\section*{In-plane strain from the spacing of zeroth-zone RHEED streaks}

\subsection*{Geometry and premises}

In reflection high-energy electron diffraction (RHEED) a beam of electrons meets the growing surface at a glancing angle, and the scattered electrons are recorded on a screen. We put the origin where the beam meets the surface. The $z$ axis is the outward normal. The $x$ axis is the azimuth, meaning the direction of the incident beam projected on the surface, and $y$ completes a right-handed frame. The glancing angle $\theta_i$ is measured from the surface plane, so the incident wave vector is
\begin{equation}
\mathbf k_i = k\,(\cos\theta_i,\;0,\;-\sin\theta_i).
\end{equation}
Wave vectors and reciprocal vectors include the factor $2\pi$. The screen is the plane $x=R$, normal to the azimuth. Its coordinates $Y$ and $Z$ run along $y$ and $z$, and $Z=0$ is the shadow edge, where the surface plane cuts the screen.

We work with three premises.
\begin{enumerate}
\item The beam is parallel and has a single energy, and the scattering is elastic.
\item The surface is flat, and the region that scatters has one in-plane lattice. Problem 4 limits this lattice to domains of finite size.
\item The screen is in the far field. The illuminated patch is treated as a point, from which the electrons travel in straight lines through a field-free vacuum.
\end{enumerate}
By the third premise, an electron leaving with wave vector $\mathbf k_f=(k_x,k_y,k_z)$, where $k_x>0$ and $k_z>0$, lands at
\begin{equation}\label{eq:proj}
Y = R\,\frac{k_y}{k_x},\qquad Z = R\,\frac{k_z}{k_x}.
\end{equation}

\subsection*{Problem 1. The wave number}

Electrons of mass $m_e$ and charge $-e$ are accelerated from rest through a voltage $V$. Find $k$ and its fractional response to a change of $V$.

\paragraph{Solution.}
The total energy is $\gamma m_ec^2$, with $\gamma = 1+eV/(m_ec^2)$. The relativistic relation $(\gamma m_ec^2)^2=(\hbar kc)^2+(m_ec^2)^2$ gives
\begin{equation}\label{eq:k}
k=\frac{m_ec}{\hbar}\sqrt{\gamma^2-1}.
\end{equation}
Since $V\,d\gamma/dV=\gamma-1$, the logarithmic derivative is
\begin{equation}\label{eq:dk}
\frac{d\ln k}{d\ln V}=\frac{\gamma(\gamma-1)}{\gamma^2-1}=\frac{\gamma}{\gamma+1}.
\end{equation}

\subsection*{Problem 2. The rods of the zeroth zone}

Find the in-plane wave vectors with which an electron can leave a periodic surface. List them for the (001) face of a zinc-blende crystal of lattice constant $a$, with the azimuth along $[110]$.

\paragraph{Solution.}
The scattering potential is unchanged by every in-plane lattice translation $\mathbf t$. By Bloch's theorem in two dimensions, the scattered wave acquires under $\mathbf t$ the same phase factor $\exp(i\mathbf k_i\cdot\mathbf t)$ as the incident wave. Its plane-wave components in the vacuum therefore obey
\begin{equation}\label{eq:bloch}
\mathbf k_{f\parallel}=\mathbf k_{i\parallel}+\mathbf G,
\end{equation}
where $\mathbf G$ is an in-plane vector such that $\mathbf G\cdot\mathbf t$ is a multiple of $2\pi$ for every $\mathbf t$. This symmetry puts no condition on $k_z$, so each $\mathbf G$ defines a rod parallel to $z$ in reciprocal space. The argument rests on the periodicity alone, and it therefore holds with multiple scattering and with refraction at the surface.

The zinc-blende structure has a face-centred cubic lattice, with translations $(a/2)(n_1,n_2,n_3)$ along the cube axes, where the three integers have an even sum. Those in the (001) plane are generated by $(a/2)(1,1,0)$ and $(a/2)(-1,1,0)$. They form a square mesh of side $b=a/\sqrt2$, whose edges lie along our $x$ and $y$ axes. Hence $(G_x,G_y)=(2\pi/b)(m,n)$ with integers $m$ and $n$.

The zeroth Laue zone is the set of rods with $G_x=0$:
\begin{equation}\label{eq:g}
(G_x,G_y)=(0,\,ng),\qquad g=\frac{2\pi}{b}=\frac{2\sqrt2\,\pi}{a}.
\end{equation}
If the mesh is strained into a rectangle with sides $b_x$ and $b_y$, the same construction gives $g=2\pi/b_y$. The zeroth zone thus measures the period across the beam. A reconstruction whose primitive cell is a rectangle with side $p\,b_y$ across the beam, for an integer $p$, has its zeroth-zone rods at multiples of $g/p$, which include those at $ng$. By the first streak we mean the order $n=\pm1$ of the unreconstructed mesh.

\subsection*{Problem 3. From the rods to the screen}

Find where the zeroth-zone beams meet the screen, and the condition for the order $n$ to appear.

\paragraph{Solution.}
Equations \eqref{eq:bloch} and \eqref{eq:g} fix two components of $\mathbf k_f$. Elastic scattering puts $\mathbf k_f$ on the Ewald sphere $|\mathbf k_f|=k$, which fixes the third:
\begin{equation}\label{eq:kf}
k_x=k\cos\theta_i,\qquad k_y=ng,\qquad k_z=\sqrt{k^2\sin^2\theta_i-n^2g^2}.
\end{equation}
The beam leaves the surface when $k_z$ is real and positive, that is, when
\begin{equation}\label{eq:thr}
\sin\theta_i>\frac{|n|\,g}{k}.
\end{equation}
Inserting \eqref{eq:kf} into \eqref{eq:proj} gives $Y_n=nD$, with
\begin{equation}\label{eq:D}
\boxed{D=\frac{R\,g}{k\cos\theta_i}}
\end{equation}
and the heights
\begin{equation}
Z_n=R\,\frac{\sqrt{k^2\sin^2\theta_i-n^2g^2}}{k\cos\theta_i}.
\end{equation}
No small-angle expansion has been made: under our premises $D$ is exactly proportional to $g$. The denominator $k_x$ is common to all beams of the zone, because they all have $G_x=0$.

When the coordinates are squared and added, $g$ drops out:
\begin{equation}\label{eq:circle}
Y_n^2+Z_n^2=R^2\tan^2\theta_i .
\end{equation}
The beams lie on this Laue circle, with the specular beam $n=0$ at its top. A change of lattice constant slides the other beams along the circle and leaves its radius unchanged.

\subsection*{Problem 4. Where on a streak to measure}

Let the surface consist of domains of $N\times N$ identical square cells. Assume single scattering, and add the intensities of different domains. Show that the beam $n=1$ is drawn out into a streak, find the centre line of the streak, and locate the point on it where \eqref{eq:D} holds.

\paragraph{Solution.}
Write $\mathbf q=\mathbf k_f-\mathbf k_i$. The amplitude from one domain is the amplitude from one cell times two geometric series, one along each edge. The intensity therefore contains the factor $S(q_x)S(q_y)$, where
\begin{equation}
S(q)=\left|\sum_{j=0}^{N-1}e^{ijqb}\right|^2=\frac{\sin^2(Nqb/2)}{\sin^2(qb/2)}.
\end{equation}
The principal maxima of $S$ lie at multiples of $2\pi/b$, and the nearest zeros lie $2\pi/(Nb)$ to either side. Each rod thus acquires the same width along $q_x$ and $q_y$.

We define the centre line of the first streak as the image on the screen of $q_y=g$, with $q_x$ left free. Along it $k_x=k\cos\theta_i+q_x$ and $k_z^2=k^2-g^2-k_x^2$. Differentiating \eqref{eq:proj} on the Ewald sphere gives
\begin{equation}
\frac{\partial Z}{\partial q_x}=-R\,\frac{k_x^2+k_z^2}{k_x^2k_z},\qquad
\frac{\partial Y}{\partial q_y}=\frac{R}{k_x}.
\end{equation}
To first order in the width of the rod, the extent along $Z$ produced by $q_x$ exceeds the extent along $Y$ produced by $q_y$ by the factor
\begin{equation}\label{eq:A}
A=\frac{k_x}{k_z}+\frac{k_z}{k_x}>\cot\theta_i ,
\end{equation}
evaluated at $q_x=0$. The inequality follows from $k_z<k\sin\theta_i$. At a small glancing angle the spot therefore becomes a streak that runs away from the shadow edge.

On the centre line $R^2+Z^2=R^2(k^2-g^2)/k_x^2$. Using this to eliminate $k_x$ from $Y=Rg/k_x$, we find
\begin{equation}\label{eq:hyp}
Y(Z)=g\,\sqrt{\frac{R^2+Z^2}{k^2-g^2}} .
\end{equation}
The centre line is an arc of a hyperbola. Any ray that lands on the circle \eqref{eq:circle} makes the angle $\theta_i$ with the $x$ axis and so has $q_x=0$. Equation \eqref{eq:D} therefore gives the transverse distance of the streak at the point where it crosses the Laue circle.

\subsection*{Problem 5. From two spacings to the strain}

A cubic film grows on a cubic (001) substrate with the same orientation. The substrate has lattice constant $a_s$. The film has the stress-free lattice constant $a_0$ and the actual in-plane lattice constant $a_\parallel=\sqrt2\,b_y$. The spacing is $D_s$ before growth and $D_f$ during growth, at the same $R$, $k$ and $\theta_i$.

(a) Find the film strain relative to the substrate, $\delta=(a_\parallel-a_s)/a_s$. (b) Find the elastic strain along $y$, $\varepsilon=(a_\parallel-a_0)/a_0$, counted positive in tension. (c) Find $\delta$ when both streaks are read at one fixed height $Z$ instead of on the Laue circle.

\paragraph{Solution.}
(a) By \eqref{eq:g} and \eqref{eq:D}, $D_s/D_f=g_s/g_f=a_\parallel/a_s$, where $g_s$ and $g_f$ are the rod spacings of substrate and film. Hence
\begin{equation}\label{eq:delta}
\boxed{\delta=\frac{D_s}{D_f}-1}
\end{equation}
at any size of $\delta$ for which both beams satisfy \eqref{eq:thr}. The distance, the wave number and the angle cancel, as does a uniform magnification of the screen image. Streaks that move inward signal a lattice that expands across the beam.

(b) Define the misfit as $f=(a_0-a_s)/a_s$ and, for $f\ne0$, the degree of relaxation as $r=(a_\parallel-a_s)/(a_0-a_s)$. Since $a_\parallel/a_0=(1+\delta)/(1+f)$,
\begin{equation}\label{eq:eps}
\varepsilon=\frac{\delta-f}{1+f},\qquad r=\frac{\delta}{f}.
\end{equation}
A pseudomorphic film, defined by $a_\parallel=a_s$, has $D_f=D_s$ and $r=0$, while its elastic strain is $-f/(1+f)$. A fully relaxed film has $a_\parallel=a_0$, so that $D_f=D_s/(1+f)$, $r=1$ and $\varepsilon=0$. The two spacings determine $\delta$; converting it into $\varepsilon$ requires $f$ as a separate input.

(c) Let $\rho=Y_s(Z)/Y_f(Z)$ and $s=g_s/k$. In the ratio formed from \eqref{eq:hyp} the factor $\sqrt{R^2+Z^2}$ cancels, and $g_f=g_s/(1+\delta)$ gives
\begin{equation}\label{eq:rho}
\rho=\sqrt{\frac{(1+\delta)^2-s^2}{1-s^2}},\qquad
\delta=\sqrt{s^2+(1-s^2)\rho^2}-1 .
\end{equation}
To first order in $\delta$, $\rho-1=\delta/(1-s^2)$. Using $\rho$ in place of $D_s/D_f$ thus overstates the magnitude of a small $\delta$ by the factor $1/(1-s^2)$, whatever height is chosen.

\subsection*{Problem 6. Drift and reading error}

(a) Between the two readings, $R$, $V$ and $\theta_i$ change by small amounts while the screen stays normal to the azimuth. Find the first-order error in $\delta$, including the case in which the beam is displaced parallel to itself by $\Delta h$ along $z$. (b) The spacing is obtained from the separation $W=Y_1-Y_{-1}=2D$. Each streak position has an independent error of standard deviation $\sigma$. Find the standard deviation of $\delta$.

\paragraph{Solution.}
(a) By \eqref{eq:D}, the drift changes $\ln D_f$ by $\Delta R/R-\Delta k/k+\tan\theta_i\,\Delta\theta_i$. The value inferred from \eqref{eq:delta} changes by $-(1+\delta)$ times this amount. With \eqref{eq:dk},
\begin{equation}\label{eq:drift}
\Delta\delta=(1+\delta)\left[-\frac{\Delta R}{R}+\frac{\gamma}{\gamma+1}\frac{\Delta V}{V}-\tan\theta_i\,\Delta\theta_i\right].
\end{equation}
The displaced beam follows $z=\Delta h-x\tan\theta_i$ and meets the surface at $x=\Delta h\cot\theta_i$. The distance to the screen therefore changes by
\begin{equation}\label{eq:dR}
\Delta R=-\Delta h\cot\theta_i .
\end{equation}
Raising the beam narrows the pattern and so imitates an expansion of the lattice.

(b) Each separation has variance $2\sigma^2$, and $\delta=W_s/W_f-1$. Linear propagation of the independent errors in $W_s$ and $W_f$ gives
\begin{equation}\label{eq:sig}
\sigma_\delta=(1+\delta)\,\sqrt2\,\sigma\,\sqrt{\frac{1}{W_s^2}+\frac{1}{W_f^2}} .
\end{equation}
For a fixed misfit, \eqref{eq:eps} then gives $\sigma_\varepsilon=\sigma_\delta/(1+f)$ and $\sigma_r=\sigma_\delta/|f|$.

\subsection*{Problem 7. InGaAs on GaAs}

Consider InGaAs with indium fraction $x_{\mathrm{In}}=0.2$ on GaAs(001). Model both as zinc-blende crystals, with an assumed substrate lattice constant $a_s=0.565$ nm and an assumed linear law $a_0=a_s(1+\mu x_{\mathrm{In}})$, whose assumed coefficient is $\mu=0.07$. The results below belong to this model. The beam runs along $[110]$, with $V=15$ kV, $\theta_i=2.5^\circ$ and $R=300$ mm.

(a) Find the zeroth-zone pattern of the substrate. (b) Find how far the first streak moves between a pseudomorphic and a fully relaxed film. (c) For a pseudomorphic film, find the false strain caused separately by $\Delta V=15$ V, by $\Delta\theta_i=0.1^\circ$ and by $\Delta h=0.02$ mm. (d) Evaluate the following made-up readings, taken on the Laue circle without drift and with $\sigma=0.01$ mm: $W_s=14.94$ mm before growth, and $W_f=14.94$, $14.86$ and $14.78$ mm at three stages of growth, labelled I, II and III.

\paragraph{Solution.}
(a) Equation \eqref{eq:k} gives $\gamma=1.0294$ and $k=632.0$ nm$^{-1}$, and \eqref{eq:g} gives $g_s=15.73$ nm$^{-1}$. By \eqref{eq:thr}, the first order emerges above $1.43^\circ$ and the second above $2.85^\circ$. The chosen angle lies between these values, so the Laue circle, of radius $13.1$ mm, carries the integer orders $n=0$ and $n=\pm1$. The first streaks cross it at the height $Z_1=10.8$ mm and at the transverse distance
\begin{equation}
D_s=7.472\ \mathrm{mm}.
\end{equation}
Their elongation factor \eqref{eq:A} is $A=27.9$.

(b) The misfit is $f=\mu x_{\mathrm{In}}=1.40\,\%$. The pseudomorphic film has $D_f=D_s$ and the compressive strain $\varepsilon=-1.38\,\%$. The fully relaxed film has $D_f=7.369$ mm, so complete relaxation moves each first streak inward by $0.103$ mm. If the relaxed film and the substrate are read at one fixed height, \eqref{eq:rho} with $s=0.0249$ shows that $\rho-1$ exceeds $\delta$ by $0.062\,\%$ of the value of $\delta$.

(c) We set $\delta=0$ in \eqref{eq:drift}. The voltage change gives $\Delta\delta=0.051\,\%$, and the angle change gives $\Delta\delta=-0.0076\,\%$. By \eqref{eq:dR} the beam displacement changes the distance by $\Delta R=-0.46$ mm, which gives $\Delta\delta=0.15\,\%$. This is the largest of the three errors, and it would make the pseudomorphic film appear to have $r=0.11$.

The glancing angle $\theta_i$ is varied in the figure, which compares the magnitudes of the three false strains with the misfit $f$, for $\Delta h=0.02$ mm, $\Delta V=15$ V and $\Delta\theta_i=0.1^\circ$ at fixed $V=15$ kV and $R=300$ mm. The error from the beam displacement falls as $\cot\theta_i$, that from the angle change grows as $\tan\theta_i$, and that from the voltage is constant. The displacement remains the largest source of error up to $\theta_i=7.5^\circ$, where it drops below the voltage error.

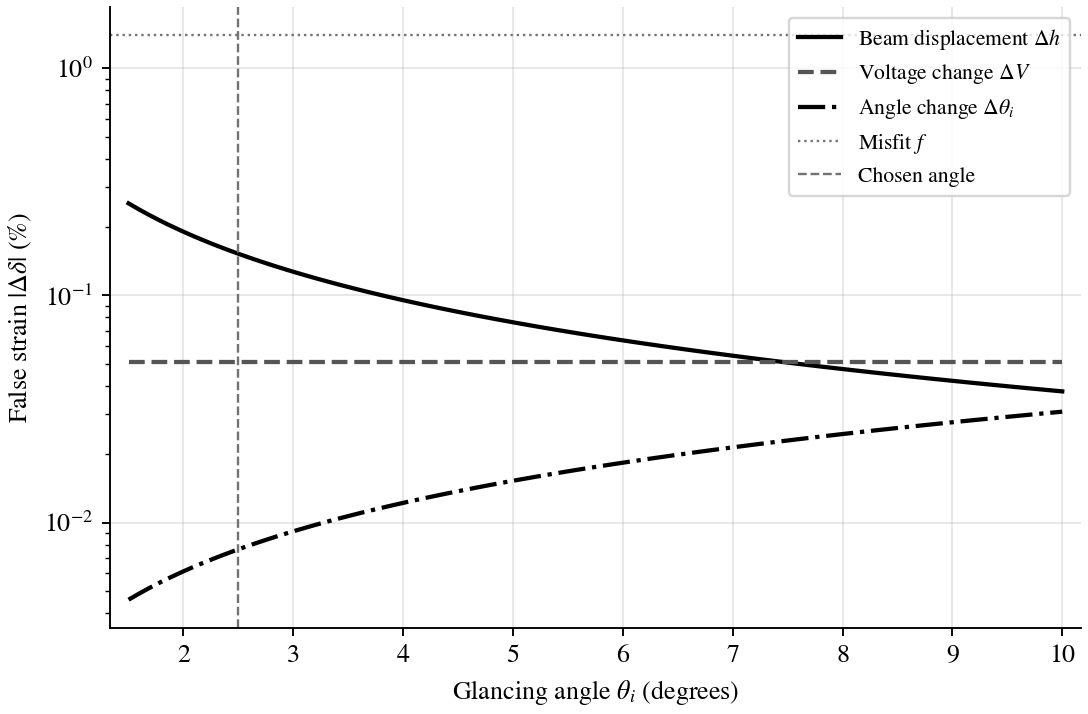

(d) Equations \eqref{eq:delta} and \eqref{eq:eps}, with $D_s/D_f=W_s/W_f$, and the uncertainty \eqref{eq:sig} give the following values.

\begin{center}
\begin{tabular}{cccccc}
\hline
Stage & $W_f$ (mm) & $\delta$ (\%) & $\sigma_\delta$ (\%) & $\varepsilon$ (\%) & $r$ \\
\hline
I & $14.94$ & $0$ & $0.13$ & $-1.38$ & $0$ \\
II & $14.86$ & $0.54$ & $0.13$ & $-0.85$ & $0.38$ \\
III & $14.78$ & $1.08$ & $0.14$ & $-0.31$ & $0.77$ \\
\hline
\end{tabular}
\end{center}

At stage I the film is pseudomorphic within the reading error. At stage II, $\delta$ exceeds three standard deviations, so the readings show relaxation. At stage III, $\delta$ has grown further but remains more than two standard deviations below $f$. The model film then has a period across the beam that is $1.08\,\%$ larger than that of the substrate, a degree of relaxation $r=0.77\pm0.10$, and a residual compressive strain $\varepsilon=(-0.31\pm0.13)\,\%$.